Your plot shows the two products without their pairing signs. You added the curves and concluded that the pairings reinforce each other where they meet at $x_1$. They have to be subtracted, so that meeting point is a zero of the amplitude.

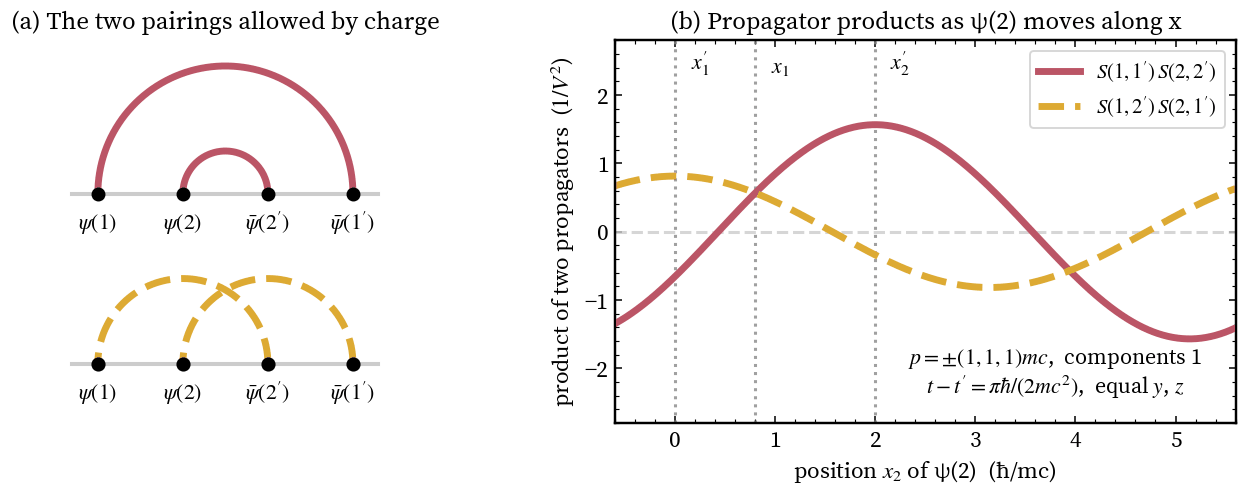

The sign comes from panel (a). For fermion fields, each crossing of two arcs contributes a factor $-1$. Count the crossings in each drawing, and you get

$$\langle T\,\psi(1)\psi(2)\bar\psi(2')\bar\psi(1')\rangle = S(1,1')S(2,2')-S(1,2')S(2,1'),$$

where $T$ is time ordering and $S(i,j')=\langle T\,\psi(i)\bar\psi(j')\rangle$ is the propagator. The amplitude isn't drawn in panel (b), but you can measure it there: it is the vertical distance from the dashed curve up to the solid one, negative where the solid curve lies below.

At $x_1$, the two $\psi$ fields have the same component, time and position. The distance closes there because of the Pauli principle.

**How large does the amplitude get?** The top of the solid curve, at $x_2'$, is not quite the place to look, because the dashed curve is still falling there. Your plot keeps only the momenta $\pm(1,1,1)mc$ in a box of volume $V$. This is a model field, not the full electron propagator, and it makes both curves sinusoids in $x_2$ with the same period. Their difference is then a sinusoid too, and it vanishes at $x_1$:

$$\text{amplitude}=G\,\sin(x_2-x_1),\qquad x \text{ in } \hbar/(mc).$$

To get $G$, find the second crossing of the curves, go to the point halfway between it and $x_1$, and measure the gap there.

You can check your reading at $x_2'$. The solid curve is at about $1.6$ and the dashed one at about $-0.3$, so the gap is $1.9/V^2$. With $x_2'-x_1=1.2$,

$$G\approx\frac{1.9}{\sin 1.2}\,\frac{1}{V^2}\approx\frac{2.0}{V^2}.$$

**What happens very close to $x_1$?** There the thick lines merge and you can't measure the gap directly, but $G$ still gives it. At a separation of $0.05\,\hbar/(mc)$, the amplitude is about $2.0\times0.05=0.10$ in units of $1/V^2$, although each product alone is still more than five times as large. Halve the separation and the amplitude halves, so its squared modulus drops to a quarter.

The second crossing is a zero for a related reason. It lies half a wavelength from $x_1$, where both retained plane waves have changed sign. In this model $\psi(2)$ is then simply $-\psi(1)$, and the product of the two vanishes again. With more momenta in the field, that zero need not survive; the one at $x_1$ does.